MINIMUM LIQUID FILL OF A VERTICAL CLOSED THERMOSYPHON

PROBLEM

A vertical circular tube of inner diameter D is closed at both ends. From bottom to top it consists of an evaporator of length L_e, an adiabatic section of length L_a and a condenser of length L_c. A heat rate Q enters uniformly through the evaporator wall and leaves uniformly through the condenser wall. Vapour rises in the core, and condensate returns as a film on the wall.

(a) Find the relation between film thickness and liquid flow.
(b) Find the film thickness at every height.
(c) Find the liquid volume held in the film.
(d) Prove that this volume is the least charge that keeps the whole evaporator wet.
(e) Find the greatest heat rate that a given small charge can carry.
(f) Find the leading correction for the curvature of the tube wall.
(g) Evaluate the results for a model copper-water thermosyphon.

CONVENTIONS

The height z is measured upwards from the lower end of the tube, and L = L_e + L_a + L_c. The distance y is measured from the wall into the film. Liquid velocity w and liquid mass flow ṁ are positive downwards. The liquid has density ρ, viscosity μ and latent heat h per unit mass; g is the gravitational acceleration. The film thickness is δ(z), and δ_a denotes its value in the adiabatic section.

PREMISES

P1. The state is steady and the same all round the circumference. The liquid is Newtonian, with constant ρ, μ and h.
P2. The film flow is laminar. Its inertia is neglected, and its thickness varies slowly enough with z for the flow at each height to be that of a film of uniform thickness. This relation is applied over the full length, ends included.
P3. The vapour exerts no shear on the film. Vapour density is neglected against liquid density, the vapour pressure is uniform along the tube, and capillary pressure gradients are neglected.
P4. Both phases are at saturation and sensible heat is neglected, so all heat crossing the wall evaporates or condenses fluid.
P5. The film is thin: δ is small against D. Parts (a) to (e) treat it as a plane layer of width πD. Part (f) derives the leading correction to this plane-layer treatment, still for δ small against D.
P6. The end caps exchange no heat and hold no film. The mass of the vapour is left out of the charge.
P7. If there is a pool at the bottom, it fills the bore with liquid free of bubbles, and its surface lies no higher than the top of the evaporator.

SOLUTION

(a) Thickness and flow

Take a thin slice of the film parallel to the wall. By P3 the pressure in the film does not vary with height, so the weight of the slice is carried by the difference of the viscous stresses on its two faces:

μ d²w/dy² + ρg = 0.

The liquid sticks to the wall, so w = 0 at y = 0. The vapour exerts no shear, so dw/dy = 0 at y = δ. One integration with the second condition gives

dw/dy = (ρg/μ)(δ − y).

A further integration with the first condition gives

w(y) = (ρg/μ)(δy − y²/2).

The mass flow per unit width of wall is

Γ = ρ ∫₀^δ w dy = (ρ²g/μ)(δ³/2 − δ³/6) = ρ²gδ³/(3μ).

The width of the film is πD, so the whole downward flow is

ṁ = πD ρ²gδ³/(3μ).   (1)

(b) Thickness at every height

Consider the part of the tube below height z. It is closed at the bottom and its content is steady. The liquid that flows down through the cross-section at z therefore equals the vapour that flows up through it.

In the evaporator, the wall below z receives the heat Qz/L_e. By P4 this heat produces vapour at the rate Qz/(L_e h), which is the upward flow at z.

In the adiabatic section, all the vapour has been produced below z and none has condensed. The upward flow is Q/h.

In the condenser, vapour passing height z condenses above z, where the wall removes the heat Q(L − z)/L_c. The upward flow is Q(L − z)/(L_c h).

The three results can be written together as

ṁ(z) = (Q/h) φ(z),   (2)

with

φ = z/L_e in the evaporator,
φ = 1 in the adiabatic section,
φ = (L − z)/L_c in the condenser.

The function φ is continuous at both junctions and vanishes at both ends of the tube.

Setting (1) equal to (2) and solving for the thickness gives

δ(z) = δ_a φ(z)^(1/3),   δ_a = [3μQ/(πDρ²gh)]^(1/3).   (3)

The film is thickest in the adiabatic section. It has positive thickness at every height 0 < z < L, and its thickness tends to zero at the lower end. The evaporator is thus wet over its whole length with no pool beneath the film.

(c) Volume of the film

By P5 the film has cross-sectional area πDδ. Its volume is

V_min = πD ∫₀^L δ dz = πDδ_a ∫₀^L φ^(1/3) dz.

For the evaporator, put s = z/L_e:

∫ φ^(1/3) dz = L_e ∫₀¹ s^(1/3) ds = 3L_e/4.

For the condenser, put s = (L − z)/L_c. The same integral gives 3L_c/4. The adiabatic section contributes L_a, because φ = 1 there. Adding the three parts,

V_min = πD [3μQ/(πDρ²gh)]^(1/3) [L_a + (3/4)(L_e + L_c)].   (4)

The corresponding liquid mass is m_min = ρV_min.

The units agree. The quantity μQ/(Dρ²gh) has the unit of a length cubed, so δ_a is a length, and (4) is a product of three lengths.

The factor D outside the cube root and the factor D^(−1/3) from inside it combine to D^(2/3). At fixed section lengths, therefore, V_min is proportional to D^(2/3) Q^(1/3) μ^(1/3) ρ^(−2/3) g^(−1/3) h^(−1/3). Multiplying Q by 8 doubles the required volume.

(d) Proof that this is the least charge

Let the tube hold a pool of depth H, with 0 ≤ H ≤ L_e, and a film above it. The case H = 0 is the film of part (c).

The balance of part (b) also holds with a pool. For z > H, the vapour flowing up through the cross-section at z is all the vapour produced below z, whether it comes from the pool or from the film. The uniform wall flux fixes its rate at (Q/h)φ(z), as before. The film above the pool therefore keeps the thickness (3).

Below z = H, the film of cross-sectional area πDδ is replaced by liquid of cross-sectional area πD²/4. The total liquid volume becomes

V(H) = V_min + ∫₀^H [πD²/4 − πDδ(z)] dz.   (5)

With δ = δ_a (z/L_e)^(1/3) in the evaporator, the integral gives

V(H) = V_min + πD²H/4 − (3/4)πDδ_a L_e (H/L_e)^(4/3).   (6)

The integrand in (5) equals πD(D/4 − δ). Since δ ≤ δ_a, it is positive at every height whenever

δ_a < D/4,   (7)

which the thin film of P5 satisfies. Then V(H) increases strictly with H, and V(H) > V_min for every H > 0.

Under the stated premises, every steady state with a wet evaporator thus contains at least the volume V_min, with equality when there is no pool. A smaller charge admits no such state at the heat rate Q. A larger charge, up to V(L_e), places its surplus in a pool whose depth follows from (6). This proves that (4) is the minimum liquid fill.

(e) Greatest heat rate for a given charge

Let the charge V be fixed and write

L_eff = L_a + (3/4)(L_e + L_c).

By (4), V_min increases strictly with Q. A steady state with a wet evaporator requires V_min(Q) ≤ V, so the limiting heat rate is the one at which V_min(Q) = V. At that limit the film thickness in the adiabatic section is V/(πDL_eff). Inserting this thickness in (1) and multiplying by h gives

Q_max = [πDρ²gh/(3μ)] [V/(πDL_eff)]³.   (8)

The limiting heat rate grows as the cube of the charge. Halving the charge divides it by 8. Equation (8) carries the premises of (4), including the condition (7) at the limiting thickness.

(f) Correction for the curvature of the wall

Let R = D/2 be the tube radius and r the distance from the axis. A film of true thickness t has its free surface at r = a = R − t. The vertical force balance in cylindrical form is

(μ/r) d/dr (r dw/dr) + ρg = 0,

with w = 0 at r = R and dw/dr = 0 at r = a. Its solution is

w(r) = [ρg/(4μ)] [R² − r² + 2a² ln(r/R)].

To verify it, note that r dw/dr = [ρg/(4μ)](−2r² + 2a²). This vanishes at r = a, and its derivative divided by r is −ρg/μ. At r = R the bracket in w vanishes.

The mass flow is

ṁ = 2πρ ∫_a^R w r dr = [πρ²g/(2μ)] [R⁴/4 − R²a² + 3a⁴/4 + a⁴ ln(R/a)].

Put η = t/R, so that a = R(1 − η). Then

ṁ = [πρ²gR⁴/(2μ)] f(η),

f(η) = 1/4 − (1 − η)² + (3/4)(1 − η)⁴ − (1 − η)⁴ ln(1 − η).

In the expansion of f in powers of η, the terms of order 0, 1 and 2 cancel. What remains is

f(η) = (4/3)η³ [1 − η + O(η²)].   (9)

Let ε = δ/R, where δ is the plane-film thickness (3) for the same flow. With D = 2R, equation (1) reads

ṁ = [πρ²gR⁴/(2μ)] (4/3)ε³.

Equal flows require f(η) = (4/3)ε³. With (9) this becomes η³(1 − η + …) = ε³. Taking the cube root gives η(1 − η/3 + …) = ε, and hence

η = ε[1 + ε/3 + O(ε²)].

The true film is slightly thicker than the plane one. Its cross-sectional area, however, is that of a ring:

π(R² − a²) = πR²(2η − η²) = 2πR²ε[1 − ε/6 + O(ε²)].

The added thickness contributes +ε/3 and the ring shape contributes −ε/2, which leaves −ε/6.

Now ε = ε_a φ^(1/3), with ε_a = 2δ_a/D. The correction to the volume contains the integral of φ^(2/3). This equals 3L_e/5 in the evaporator, L_a in the adiabatic section and 3L_c/5 in the condenser. To first order in ε_a, the volume is therefore V_min(1 − κ), where

κ = (ε_a/6) [L_a + (3/5)(L_e + L_c)] / [L_a + (3/4)(L_e + L_c)].   (10)

The quotient of the two brackets is less than 1, so κ < ε_a/6.

(g) Numerical illustration

Consider a model copper-water thermosyphon with bore D = 10 mm and heat rate Q = 100 W. The exercise specifies L_e = 100 mm, L_a = 100 mm, L_c = 150 mm and g = 9.81 m/s². The liquid is represented by the assumed values ρ = 1000 kg/m³, μ = 5 × 10⁻⁴ kg/(m s) and h = 2.4 × 10⁶ J/kg. The results belong to this model. The copper wall enters through its bore alone, because the wall fluxes are prescribed.

Step 1. The circulating mass flow is Q/h = 0.0417 g/s.

Step 2. Equation (3) gives the film thickness in the adiabatic section:

δ_a = 58.8 µm.

The ratio δ_a/D is 0.00588, so condition (7) is satisfied.

Step 3. The effective length is

L_eff = 287.5 mm.

Step 4. The film volumes of the sections are:

evaporator: 0.138 cm³
adiabatic section: 0.185 cm³
condenser: 0.208 cm³

Their sum is the minimum fill:

V_min = 0.531 cm³,   m_min = 0.531 g.

This volume is 6.76 percent of the internal volume of the evaporator.

Step 5. Equation (10) gives κ = 0.170 percent. The corrected volume is V_min(1 − κ) = 0.5297 cm³, against the uncorrected 0.5306 cm³. Numerical solution of f(η) = (4/3)ε³ at every height, followed by integration of the ring area, gives 0.5297 cm³.

Step 6. For a pool of depth H = 10 mm under the same heat load, equation (6) gives a total charge of 1.31 cm³.

Step 7. A charge of 0.4 cm³ lies below the minimum for 100 W. By (8), the greatest heat rate it can carry with a wet evaporator is 42.8 W.

Step 7 is illustrated by plotting the limiting heat rate (8) against the liquid charge, with the bore held at D = 10 mm, the section lengths at L_e = 100 mm, L_a = 100 mm and L_c = 150 mm, and g and the liquid properties as above. The curve rises as the cube of the charge and reaches the specified 100 W at the minimum fill of 0.531 cm³. At the smaller charge of 0.4 cm³ it lies well below that heat rate.

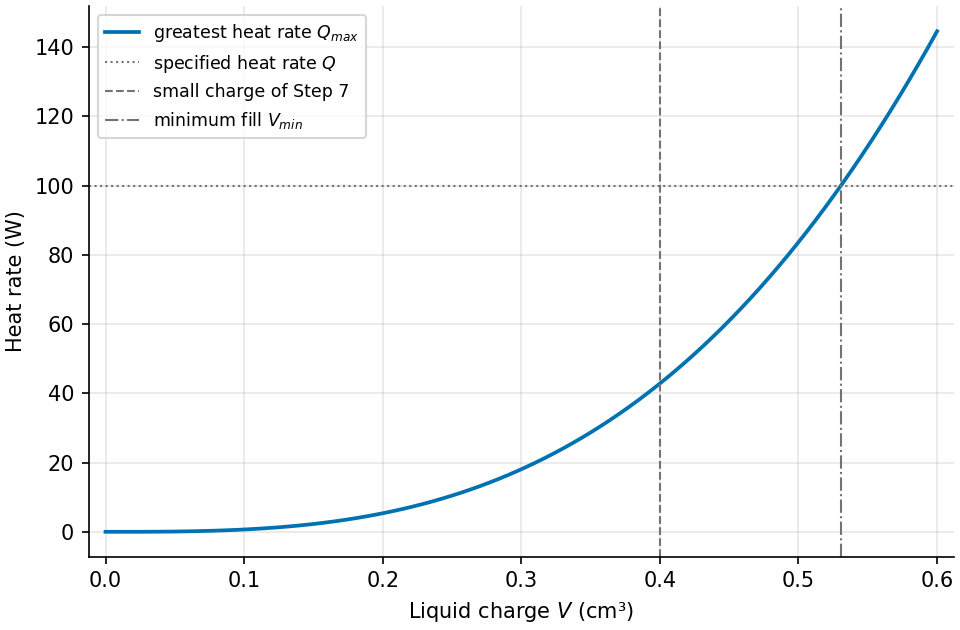

Answer: under the stated premises, the model thermosyphon needs at least 0.531 cm³ of liquid, or 0.531 g, to keep its whole evaporator wet at 100 W.